Appendix. The long-time assumption in the compression of an initial data pattern

A.1 Premises and the closed form

Block erase lowers the threshold voltage V of every cell. The model has four premises: the erase pulses are rectangular; all cells share the same voltage scale S and time constant τ; charge only leaves the storage layer; and the rate depends exponentially on the sum of the erase voltage and V. At the full erase voltage,

dV/dt = −(S/τ) exp(V/S).   (1)

Thresholds are counted from a fixed reference, and τ belongs to that reference and to the full erase voltage. With u = exp(−V/S), the chain rule gives du/dt = −(u/S) dV/dt = 1/τ, so that

u(t) = u(0) + t/τ.   (2)

Let cell A start at the higher threshold V_A and cell B at the lower threshold V_B. Write a = exp(−V_A/S), b = exp(−V_B/S) and s = t/τ. Then b > a, and the gap Δ = V_A(t) − V_B(t) is

Δ(s) = S ln[(b + s)/(a + s)].   (3)

The gap stays positive and shrinks monotonically, because dΔ/ds = S[1/(b + s) − 1/(a + s)] is negative.

A.2 Where the assumption enters

Equation (3) contains no 1/t law yet. The law appears when s is taken to be much larger than both a and b. Factoring s out of numerator and denominator gives Δ = S[ln(1 + b/s) − ln(1 + a/s)], and the first term of each logarithm yields

Δ ≈ S(b − a)/s = S(b − a)τ/t.   (4)

The assumption therefore compares the pulse length with τ exp(−V_B/S), a time set by the state in which the pulse finds the cells. The lower the starting threshold, the longer this time.

A.3 The first correction

The second terms of the logarithms contribute −S(b² − a²)/(2s²). Since b² − a² = (b − a)(b + a), the mean m = (a + b)/2 factors out:

Δ = S(b − a)/s × [1 − m/s + …].   (5)

The relative first correction is −m/s = −mτ/t. The series converges for s > b. For s < b its terms grow without bound.

A form without this restriction follows from centring the logarithm on m. With x = (b − a)/[2(s + m)], equation (3) becomes

Δ = S ln[(1 + x)/(1 − x)] = 2S artanh x.   (6)

Keeping the first term of artanh x gives

Δ* = S(b − a)/(s + m).   (7)

Expanded in 1/s, equation (7) reproduces both terms of equation (5). The first correction is thus a shift of the time origin: t is replaced by t + mτ. The remaining error follows from artanh x = x + x³/3 + x⁵/5 + …, which gives

0 < Δ/Δ* − 1 < x²/[3(1 − x²)].   (8)

Because 0 < x < 1 for every s ≥ 0, this bound also covers short pulses.

A.4 A soft pulse on an erased block

Let a full erase pulse of length t₁ come first, followed by a soft pulse of length t₂ whose voltage is lower by D. By the fourth premise, V in the exponent of equation (1) is replaced by V − D during the soft pulse. This is equation (1) again, with the longer time constant

τ′ = τ exp(D/S).   (9)

With s₁ = t₁/τ, the soft pulse starts from a₁ = a + s₁ and b₁ = b + s₁, whose mean is m₁ = m + s₁. Its own scaled length is s₂ = t₂/τ′. Applied to the soft pulse alone, equation (5) has a first correction of relative size −ρ, where

ρ = m₁/s₂ = (t₁/t₂) exp(D/S) (1 + mτ/t₁) > (t₁/t₂) exp(D/S).   (10)

The lower bound contains neither the initial data nor τ. A soft pulse that is both shorter and weaker than the preceding erase therefore has ρ > 1, whatever pattern was stored.

For numbers, take a model cell with assumed S = 0.4 V and assumed τ = 1 µs. The initial pattern has V_A = 2 V and V_B = −2 V. The full pulse lasts 1 ms; the soft pulse lasts 0.1 ms at a voltage lower by 1 V. All results below belong to this model.

Full pulse, starting from the data pattern:
– relative first correction, −mτ/t₁: −7.42 %
– gap from the 1/t law (4): 59.4 mV
– gap with the first correction (5): 55.0 mV
– gap from the closed form (3): 55.3 mV

Soft pulse, starting from the erased block:
– relative first correction, −ρ: −131
– gap from the 1/t law (4): 7.23 V
– gap with the first correction (5): −939 V
– gap from the shifted law (7): 54.84 mV
– gap from the closed form (3): 54.93 mV

For the soft pulse, the 1/t law predicts a gap larger than the one present when the pulse began, which contradicts the monotonic decrease. Adding the first correction makes the gap negative, which contradicts b > a. Both failures have the same cause: s₂ = 8.21 is far below both a₁ = 1000 and b₁ = 1150, whereas equation (4) requires it to be much larger than both. The shifted law remains usable, with a relative error below 0.16 % by equation (8).

A.5 What the soft pulse does to the pattern

According to equation (7), the soft pulse removes the fraction

1 − m₁/(m₁ + s₂) = 1/(1 + ρ)   (11)

of the gap it finds. This is 0.758 % here; the closed form gives 0.761 %. In absolute terms, the gap falls by 0.421 mV, while cell A itself moves down by 3.27 mV.

The pulse length that would halve the gap follows exactly from equation (3). Halving requires (b₁ + s)/(a₁ + s) = √(b₁/a₁), whose solution is s = √(a₁b₁). Hence

t_half = τ′ √(a₁b₁) = τ′ exp(−V̄/S),   (12)

where V̄ is the mean of the two thresholds at the start of the soft pulse. In the model, t_half = 13.1 ms, compared with a soft pulse of 0.1 ms.

The gap Δ left by the soft pulse is plotted against the pulse length t₂, for S = 0.4 V, τ = 1 µs, initial thresholds of 2 V and −2 V, a full pulse of 1 ms and a soft-pulse voltage lower by 1 V. The closed form stays nearly flat while t₂ is much shorter than t_half, where the 1/t law lies far above it. The two curves merge only when t₂ is much longer than t_half.

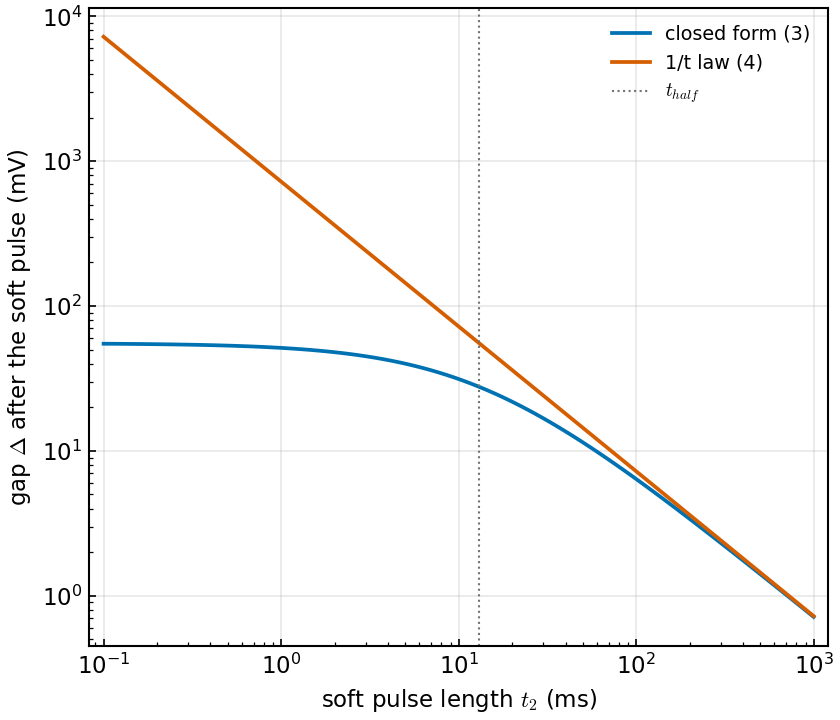

A.6 The clock that restores the 1/t law

The long-time form can be recovered by counting time from the start of the full pulse. Equation (2) adds the contributions of both pulses, so the total scaled time is s₁ + s₂, equivalent to a single full-voltage pulse of length

t_eq = t₁ + t₂ exp(−D/S).   (13)

The difference b₁ − a₁ equals b − a, and equation (5) applies with s = t_eq/τ and the original mean m. Its relative first correction is then −mτ/t_eq = −7.36 %, and the corrected gap is 54.5 mV. In this count the soft pulse extends the erase by 8.21 µs of equivalent full-voltage time.

Under the premises of A.1, the 1/t convergence thus describes the accumulated erase, provided t_eq is much longer than τ exp(−V_B/S) for the original pattern. For the soft pulse taken alone, the elapsed time must be replaced by t + m₁τ′, and in the model the offset m₁τ′ is 13.1 ms.